\section{Cancellation of bubble and exchange insertions for a Hartree--Fock vacuum}

\subsection{Premises}

Contracting the two-body vertex with itself in a determinantal vacuum leaves two one-body insertions, the bubble and the exchange insertion. We show that they combine with the one-body potential of the perturbation into a single vertex, find the condition under which this vertex vanishes, and derive its contribution to the second-order energy. Formulas are in Hartree atomic units. There are three premises.

(i) The electrons occupy a finite orthonormal set of spin orbitals $\phi_p$, whose operators $a_p^\dagger$ and $a_p$ obey the fermion anticommutation relations. The Hamiltonian is
\begin{equation}
H=\sum_{pq}h_{pq}a_p^\dagger a_q+W,\qquad
W=\frac12\sum_{pqrs}\langle pq|rs\rangle a_p^\dagger a_q^\dagger a_s a_r ,
\end{equation}
where $h$ is Hermitian and
\begin{equation}
\langle pq|rs\rangle=\iint\phi_p^*(1)\phi_q^*(2)\frac{1}{r_{12}}\phi_r(1)\phi_s(2)\,d1\,d2 .
\end{equation}
The integrations include spin. The definition gives $\langle pq|rs\rangle=\langle qp|sr\rangle=\langle rs|pq\rangle^*$, and we write $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$.

(ii) The Fermi vacuum $\Phi$ is a single determinant. Indices $i,j$ denote its occupied spin orbitals, $a,b$ the empty ones, and $p,q,r,s$ either kind. The occupation numbers are $n_i=1$ and $n_a=0$.

(iii) The zeroth-order Hamiltonian is diagonal in these orbitals, with real energies $\varepsilon_p$:
\begin{equation}
H_0=\sum_p\varepsilon_p a_p^\dagger a_p,\qquad E^{(0)}=\sum_i\varepsilon_i .
\end{equation}
We work in the sector of determinants that share with $\Phi$ the electron number and, where these are conserved and each orbital has definite values of them, the spin projection and parity. No other determinant of the sector has the $H_0$ eigenvalue $E^{(0)}$. Sums over excitations are restricted to this sector.

The one-body potential $u$ is the operator that must be added to $h$ to produce $H_0$. It fixes the perturbation $V=H-H_0$:
\begin{equation}
u_{pq}=\varepsilon_p\delta_{pq}-h_{pq},\qquad
V=W-\sum_{pq}u_{pq}a_p^\dagger a_q .
\label{eq:V}
\end{equation}

\subsection{Self-contractions of the two-body vertex}

The operators $a_a$ and $a_i^\dagger$ annihilate $\Phi$. The normal product $\{\cdots\}$ of a string moves them to the right of all other operators and carries the sign of the permutation. Its vacuum expectation value is therefore zero, and operators anticommute inside the braces. The contraction of two operators is their product minus their normal product, which equals the vacuum expectation value of the product. Thus
\begin{equation}
a_p^\dagger a_q=\{a_p^\dagger a_q\}+n_p\delta_{pq},
\label{eq:one}
\end{equation}
while two creators, or two annihilators, have zero contraction.

By Wick's theorem a string equals its normal product plus the normal products with all possible contractions. In the string of $W$, each of the two creators can be contracted with each of the two annihilators. This gives four single and two double contractions:
\begin{align}
a_p^\dagger a_q^\dagger a_s a_r={}&\{a_p^\dagger a_q^\dagger a_s a_r\}
+n_p\delta_{pr}\{a_q^\dagger a_s\}+n_q\delta_{qs}\{a_p^\dagger a_r\}\nonumber\\
&-n_p\delta_{ps}\{a_q^\dagger a_r\}-n_q\delta_{qr}\{a_p^\dagger a_s\}\nonumber\\
&+n_pn_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).
\label{eq:wick}
\end{align}
The signs count the transpositions that bring the contracted operators together: two for the pair $(p,r)$, none for $(q,s)$, and one each for $(p,s)$ and $(q,r)$.

Multiply Eq.~\eqref{eq:wick} by $\frac12\langle pq|rs\rangle$ and sum. The two positive single contractions join a creator and an annihilator of the same electron coordinate. In a diagram, a hole line leaves one end of the interaction line and returns to that end, forming a bubble. After the free indices are renamed, these terms give
\begin{equation}
\frac12\sum_{pqi}\bigl(\langle ip|iq\rangle+\langle pi|qi\rangle\bigr)\{a_p^\dagger a_q\}
=\sum_{pq}J_{pq}\{a_p^\dagger a_q\},\qquad
J_{pq}=\sum_i\langle pi|qi\rangle .
\end{equation}
The two integrals are equal by the symmetry stated in (i), which removes the factor $\frac12$.

The two negative single contractions join operators of different electron coordinates. The hole line then runs from one end of the interaction line to the other, forming the exchange insertion. The same symmetry gives
\begin{equation}
-\frac12\sum_{pqi}\bigl(\langle ip|qi\rangle+\langle pi|iq\rangle\bigr)\{a_p^\dagger a_q\}
=-\sum_{pq}K_{pq}\{a_p^\dagger a_q\},\qquad
K_{pq}=\sum_i\langle pi|iq\rangle .
\end{equation}
Both $J$ and $K$ are Hermitian, because $\langle pq|rs\rangle=\langle rs|pq\rangle^*$.

The double contractions give the number $\frac12\sum_{ij}\langle ij\|ij\rangle$. In the uncontracted term the normal product is antisymmetric in $r$ and $s$, so the integral can be replaced by its antisymmetric part $\frac12\langle pq\|rs\rangle$. Altogether
\begin{align}
W&=\frac12\sum_{ij}\langle ij\|ij\rangle+\sum_{pq}(J_{pq}-K_{pq})\{a_p^\dagger a_q\}+W_N,
\label{eq:W}\\
W_N&=\frac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_s a_r\}.
\end{align}

\subsection{The combined one-body vertex}

Define the Fock matrix of the vacuum by
\begin{equation}
f_{pq}=h_{pq}+J_{pq}-K_{pq}=h_{pq}+\sum_i\langle pi\|qi\rangle .
\label{eq:f}
\end{equation}
This definition applies to any determinant. Inserting Eqs.~\eqref{eq:one} and \eqref{eq:W} into Eq.~\eqref{eq:V} separates the perturbation into a number and a normal-ordered operator:
\begin{align}
V&=E^{(1)}+V_N,\qquad V_N=\sum_{pq}x_{pq}\{a_p^\dagger a_q\}+W_N,
\label{eq:VN}\\
E^{(1)}&=\langle\Phi|V|\Phi\rangle=-\sum_iu_{ii}+\frac12\sum_{ij}\langle ij\|ij\rangle .
\label{eq:E1}
\end{align}
The potential, the bubble and the exchange insertion multiply the same operator $\{a_p^\dagger a_q\}$. Their coefficients therefore add, and Eqs.~\eqref{eq:V} and \eqref{eq:f} give
\begin{equation}
x_{pq}=-u_{pq}+J_{pq}-K_{pq}=f_{pq}-\varepsilon_p\delta_{pq}.
\label{eq:x}
\end{equation}

To carry this combination through perturbation theory, consider $H_0+\lambda V$. By (i) and (iii) it is a finite Hermitian matrix with a simple eigenvalue $E^{(0)}$ at $\lambda=0$. That eigenvalue and its eigenvector consequently have power series near $\lambda=0$, with coefficients $E^{(n)}$ and $\Psi^{(n)}$. Take $\Psi^{(0)}=\Phi$ and intermediate normalization, $\langle\Phi|\Psi^{(n)}\rangle=0$ for $n\ge1$. The terms of order $\lambda^n$ in the eigenvalue equation are
\begin{equation}
(E^{(0)}-H_0)\Psi^{(n)}=(V-E^{(1)})\Psi^{(n-1)}-\sum_{k=2}^{n}E^{(k)}\Psi^{(n-k)} .
\end{equation}
For $n=1$, projection on $\Phi$ confirms that Eq.~\eqref{eq:E1} is the first-order energy, so the operator on the right is $V_N$. Introduce the resolvent
\begin{equation}
G_0=\sum_{D\ne\Phi}\frac{|D\rangle\langle D|}{E^{(0)}-E_D^{(0)}},
\end{equation}
where $D$ runs over the determinants of the sector and $E_D^{(0)}$ is the $H_0$ eigenvalue of $D$. Projection on $\Phi$ and on its orthogonal complement yields
\begin{align}
E^{(n)}&=\langle\Phi|V_N|\Psi^{(n-1)}\rangle\qquad(n\ge2),
\label{eq:En}\\
\Psi^{(n)}&=G_0\Bigl(V_N\Psi^{(n-1)}-\sum_{k=2}^{n-1}E^{(k)}\Psi^{(n-k)}\Bigr)\qquad(n\ge1).
\label{eq:Psin}
\end{align}
By induction, every wavefunction correction and every energy beyond first order is built from $G_0$ and $V_N$. The matrices $u$, $J$ and $K$ thus enter the numerators through their combination $x$.

The diagrammatic form of this statement follows from Wick's theorem for products of normal-ordered strings, in which no contraction joins two operators of the same string. Hence $W_N$ has no self-contractions, and all of them have been collected in $E^{(1)}$ and $x$. A self-contracted line begins and ends on one vertex, so it crosses no intermediate state and changes no energy denominator. Three diagrams that differ by having $-u$, $J$ or $-K$ at one position therefore share all remaining factors. A diagram with $m$ vertices $x$ is the sum of the $3^m$ diagrams obtained by making these choices independently.

\subsection{Cancellation for canonical Hartree--Fock orbitals}

A normal product annihilates $\Phi$ unless each of its operators is of the type $a_a^\dagger$ or $a_i$. With $\Phi_i^a=a_a^\dagger a_i\Phi$ and $\Phi_{ij}^{ab}=a_a^\dagger a_b^\dagger a_ja_i\Phi$, Eq.~\eqref{eq:VN} gives
\begin{equation}
V_N\Phi=\sum_{ia}f_{ai}\Phi_i^a+\frac14\sum_{ijab}\langle ab\|ij\rangle\Phi_{ij}^{ab}.
\label{eq:act}
\end{equation}
Here $x_{ai}=f_{ai}$, because an occupied and an empty index cannot coincide. Since $H=H_0+E^{(1)}+V_N$ and $H_0$ is diagonal, it follows that $\langle\Phi_i^a|H|\Phi\rangle=f_{ai}$.

A Hartree--Fock determinant is one whose energy is stationary under unitary changes of the orbitals. Transformations within the occupied set, or within the empty set, multiply $\Phi$ by a phase at most. The remaining ones are generated by the anti-Hermitian operators $\kappa=z\,a_a^\dagger a_i-z^*a_i^\dagger a_a$ with complex $z$. As $\kappa\Phi=z\Phi_i^a$,
\begin{equation}
\frac{d}{dt}\langle\Phi|e^{-t\kappa}He^{t\kappa}|\Phi\rangle\Big|_{t=0}
=\langle\Phi|[H,\kappa]|\Phi\rangle=zf_{ia}+z^*f_{ai}.
\end{equation}
This vanishes for all $z$, $i$ and $a$ if and only if every $f_{ia}$ is zero, which is Brillouin's condition.

The sums over $i$ in $J$ and $K$ are traces over the occupied space, so the Fock operator is unchanged by unitary transformations within that space or within the empty one. Its two Hermitian diagonal blocks can therefore be diagonalized separately. At a Hartree--Fock determinant this makes the whole of $f$ diagonal and defines the canonical orbitals. Choosing $\varepsilon_p=f_{pp}$ then gives
\begin{equation}
u_{pq}=J_{pq}-K_{pq},\qquad x_{pq}=0\quad\text{for all }p,q .
\label{eq:cancel}
\end{equation}
Conversely, $x=0$ makes $f$ diagonal with eigenvalues $\varepsilon_p$, so this choice is necessary as well as sufficient.

Under Eq.~\eqref{eq:cancel}, $V_N=W_N$. By Eqs.~\eqref{eq:En} and \eqref{eq:Psin}, the diagrams containing a potential, bubble or exchange insertion then cancel in the wavefunction at every order, and in the energy from second order on. In first order, the doubly contracted term of Eq.~\eqref{eq:E1} keeps its factor $\frac12$, whereas $\sum_iu_{ii}=\sum_{ij}\langle ij\|ij\rangle$. This leaves $E^{(1)}=-\frac12\sum_{ij}\langle ij\|ij\rangle$.

\subsection{Second order for a general vacuum}

For arbitrary orbitals, Eqs.~\eqref{eq:En} and \eqref{eq:Psin} give $E^{(2)}=\langle\Phi|V_NG_0V_N|\Phi\rangle$. The singly and doubly excited determinants in Eq.~\eqref{eq:act} are orthogonal eigenvectors of $G_0$, so there are no cross terms. Each distinct double excitation occurs four times in the unrestricted sum and thus has the coefficient $\langle ab\|ij\rangle$. Summing the squared coefficients over distinct determinants, and then lifting the restrictions $i<j$ and $a<b$, we find
\begin{equation}
E^{(2)}=E_S+\frac14\sum_{ijab}\frac{|\langle ij\|ab\rangle|^2}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b},\qquad
E_S=\sum_{ia}\frac{|f_{ia}|^2}{\varepsilon_i-\varepsilon_a}.
\label{eq:E2}
\end{equation}
The double-excitation term has the same form for every vacuum. The term $E_S$ is the diagram with two vertices $x$ joined by one particle line and one hole line. If the zeroth-order energies are chosen as $\varepsilon_p=f_{pp}$, subject to (iii), the diagonal of $x$ vanishes and $E_S$ becomes
\begin{equation}
E_S'=\sum_{ia}\frac{|f_{ia}|^2}{f_{ii}-f_{aa}}.
\label{eq:ES}
\end{equation}

For a Hartree--Fock vacuum both $E_S$ and $E_S'$ are zero. This includes noncanonical orbitals, for which off-diagonal elements $x_{ij}$ or $x_{ab}$ survive, because these blocks do not occur in Eq.~\eqref{eq:act}. For a vacuum that violates Brillouin's condition, each of the two sums is negative if its denominators are negative.

The two forms are related by repeated diagonal insertions. The operator $\sum_px_{pp}\{a_p^\dagger a_p\}$ has the eigenvalue $x_{aa}-x_{ii}$ on $\Phi_i^a$. Inserting it $m$ times between the two vertices of $E_S$ supplies this factor and one further denominator each time, giving a term of order $m+2$. With $d_{ia}=\varepsilon_i-\varepsilon_a$ and $|x_{aa}-x_{ii}|<|d_{ia}|$, the geometric series sums to
\begin{equation}
\frac{|f_{ia}|^2}{d_{ia}}\sum_{m=0}^\infty\Bigl(\frac{x_{aa}-x_{ii}}{d_{ia}}\Bigr)^m
=\frac{|f_{ia}|^2}{d_{ia}+x_{ii}-x_{aa}}=\frac{|f_{ia}|^2}{f_{ii}-f_{aa}}.
\label{eq:geo}
\end{equation}

\subsection{One electron outside a frozen core}

Let the orbitals be the canonical Hartree--Fock orbitals of a closed-shell ion, with Fock matrix $f^+_{pq}=\varepsilon_p\delta_{pq}$. With the ion as vacuum, Eq.~\eqref{eq:cancel} holds. Now add an electron in the spin orbital $v$, keep all orbitals and energies $\varepsilon_p$ fixed, and take the determinant of the atom as vacuum. The potential $u$ is unchanged, but the sum in Eq.~\eqref{eq:f} gains the term $i=v$. Therefore
\begin{equation}
x_{pq}=\langle pv|qv\rangle-\langle pv|vq\rangle,\qquad
E_S=\sum_{i\ne v}\sum_a\frac{|\langle av\|iv\rangle|^2}{\varepsilon_i-\varepsilon_a}.
\label{eq:core}
\end{equation}
The insertions of the core still cancel the potential, and those of the added electron remain. The term $i=v$ is absent from $E_S$ because $x_{pv}=\langle pv\|vv\rangle=0$. The single excitations in $E_S$ are thus excitations of the core in the field of the valence electron.

\subsection{Numerical illustration: sodium with frozen Na$^+$ orbitals}

We use a model of sodium with the seven explicit electrons of $2p^63s$, and all numbers below belong to this model. The nucleus and the inner $s$ shells are absorbed into a spherical, spin-independent $h$. On $p$ orbitals it acts as the kinetic energy plus $-Z/r$, with an assumed effective charge $Z=8$. The spatial orbitals are $P(r)Y_{lm}/r$, with
\begin{align}
P_c&=\sqrt{\frac{(2\zeta)^5}{4!}}\,r^2e^{-\zeta r},\qquad
P_d=\frac{5-2\zeta r}{\sqrt5}P_c=\frac{2\zeta}{\sqrt5}\frac{\partial P_c}{\partial\zeta},
\label{eq:orb}\\
P_v&=\sqrt{\frac{(2\eta)^7}{6!}}\,r^3e^{-\eta r}.
\end{align}
Here $c$ is the occupied $2p$ shell, $d$ is an empty $p$ shell, and $v$ is a nodeless $3s$ orbital with the assumed exponent $\eta=0.8$. Under the weight $P_c^2$ the variable $2\zeta r$ has mean 5 and variance 5, so $P_c$ and $P_d$ are orthonormal. The radial operator $-\frac12d^2/dr^2+1/r^2-Z/r$ has the elements
\begin{equation}
h_{cc}=\frac{\zeta^2-Z\zeta}{2},\qquad
h_{dc}=\frac{\zeta}{\sqrt5}\Bigl(\zeta-\frac Z2\Bigr),\qquad
h_{dd}=\frac{9\zeta^2}{10}-\frac{Z\zeta}{2}.
\end{equation}

The multipole expansion of $1/r_{12}$ reduces the two-electron integrals to
\begin{equation}
R^k(\mu\nu;\rho\tau)=\iint P_\mu(r)P_\nu(r)\frac{r_<^k}{r_>^{k+1}}P_\rho(r')P_\tau(r')\,dr\,dr',
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger radius. Each product of radial functions is a sum of terms $r^me^{-Ar}$. Substituting $r_<=tr_>$ and integrating over $r_>$ gives
\begin{multline}
\iint r^me^{-Ar}\frac{r_<^k}{r_>^{k+1}}r'^ne^{-Br'}dr\,dr'\\
=(m+n)!\int_0^1\Bigl[\frac{t^{n+k}}{(A+Bt)^{m+n+1}}+\frac{t^{m+k}}{(B+At)^{m+n+1}}\Bigr]dt .
\label{eq:prim}
\end{multline}
Within the $p$ shells every integral is proportional to $\zeta$. Writing $R^k(cc;cc)=\alpha_k\zeta$, $R^0(dd;cc)=\beta\zeta$ and $R^k(dc;dc)=\gamma_k\zeta$, we obtain $\alpha_0=0.3633$, $\alpha_2=0.1758$, $\beta=0.3086$, $\gamma_0=0.05469$ and $\gamma_2=0.06250$. Differentiating $R^k(cc;cc)$ with respect to $\zeta$ produces four equal terms, so Eq.~\eqref{eq:orb} gives $R^k(dc;cc)=\alpha_k\zeta/(2\sqrt5)$.

By the addition theorem for spherical harmonics, a shell $l'$ filled for one spin acts on orbitals of angular momentum $l$ through a bubble with the weight $2l'+1$ at $k=0$. For equal spins it also gives exchange terms with the weights $(2l'+1)\bigl(\begin{smallmatrix}l&k&l'\\0&0&0\end{smallmatrix}\bigr)^2$. Both insertions are diagonal in angular momentum and spin. For the Na$^+$ vacuum and $\mu,\nu\in\{c,d\}$,
\begin{equation}
J^+_{\mu\nu}=6R^0(\mu\nu;cc),\qquad
K^+_{\mu\nu}=R^0(\mu c;\nu c)+\tfrac25R^2(\mu c;\nu c).
\end{equation}
The one off-diagonal Fock element that symmetry allows is then
\begin{equation}
f^+_{dc}=\frac{\zeta}{\sqrt5}\Bigl[\Bigl(\zeta-\frac Z2\Bigr)+3\alpha_0-\Bigl(\frac{\alpha_0}{2}+\frac{\alpha_2}{5}\Bigr)\Bigr],
\end{equation}
whose three terms are the potential, the bubble and the exchange insertion. It vanishes at $\zeta=Z/2-5\alpha_0/2+\alpha_2/5=3.127$. With this exponent the orbitals are canonical Hartree--Fock orbitals of the model ion, and the gap $\Delta=\varepsilon_d-\varepsilon_c$ is
\begin{equation}
\Delta=\frac{2\zeta^2}{5}+\zeta\Bigl(6\beta-\gamma_0-\frac{2\gamma_2}{5}-5\alpha_0+\frac{2\alpha_2}{5}\Bigr)=108.6\ \mathrm{eV}.
\end{equation}

Add a spin-up $3s$ electron. For $p$ orbitals of spin $\sigma$, Eq.~\eqref{eq:core} becomes
\begin{equation}
x^\sigma_{\mu\nu}=R^0(\mu\nu;vv)-\tfrac13\delta_{\sigma\uparrow}R^1(\mu v;\nu v).
\end{equation}
Evaluation with Eq.~\eqref{eq:prim} gives the following parts of the vertex between $c$ and $d$, in eV.
\begin{center}
\begin{tabular}{lrrr}
\hline
 & Na$^+$ vacuum & Na vacuum, $\uparrow$ & Na vacuum, $\downarrow$\\
\hline
Potential $-u_{dc}$ & $-33.2219$ & $-33.2219$ & $-33.2219$\\
Bubble $J_{dc}$ & $41.4716$ & $41.4901$ & $41.4901$\\
Exchange $-K_{dc}$ & $-8.2497$ & $-8.1515$ & $-8.2497$\\
Sum $x_{dc}$ & $0$ & $0.1168$ & $0.0185$\\
\hline
\end{tabular}
\end{center}
The diagonal differences $s_\sigma=x^\sigma_{dd}-x^\sigma_{cc}$ are $s_\uparrow=-188$ meV and $s_\downarrow=-41.8$ meV. Both satisfy $|s_\sigma|<\Delta$, so the series in Eq.~\eqref{eq:geo} converges.

The potential is compared with the bubble and exchange insertions of the Na$^+$ vacuum in the figure, where the exponent $\zeta$ varies at fixed $Z=8$. The two insertions are linear in $\zeta$ and the potential is quadratic, so their sum $x_{dc}=f^+_{dc}$ passes through zero at only one positive exponent. At this Hartree--Fock value, $\zeta=3.127$, marked by the vertical line, the curves take the values in the Na$^+$ column of the table.

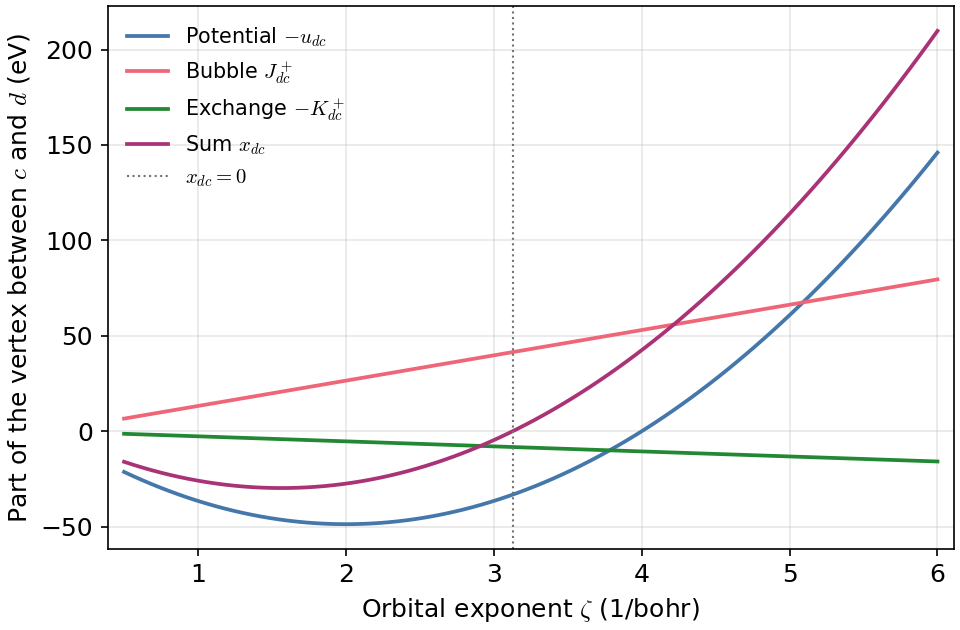

In the sector of the atom, parity fixes the number of $s$ electrons at one, so $h_{vv}$ drops out of all denominators. Every determinant of the sector other than $\Phi$ has at least one $d$ electron. For both choices of $\varepsilon_p$, the $d$ levels lie above the $c$ levels and the spin-down $s$ level is not below the spin-up one. Premise (iii) is therefore met.

The excitations $c\to d$ that conserve the magnetic quantum number and spin number three for each spin. Equations~\eqref{eq:E2} and \eqref{eq:ES} give
\begin{align}
E_S&=-3\sum_\sigma\frac{|x^\sigma_{dc}|^2}{\Delta}=-0.3859\ \mathrm{meV},\\
E_S'&=-3\sum_\sigma\frac{|x^\sigma_{dc}|^2}{\Delta+s_\sigma}=-0.3866\ \mathrm{meV}.
\end{align}
Thus the same orbitals give no single-excitation term for the Na$^+$ vacuum and a negative one for the Na vacuum. The core electrons with spin parallel to the valence electron, for which both its bubble and its exchange insertion remain, supply 97.6 percent of $E_S$.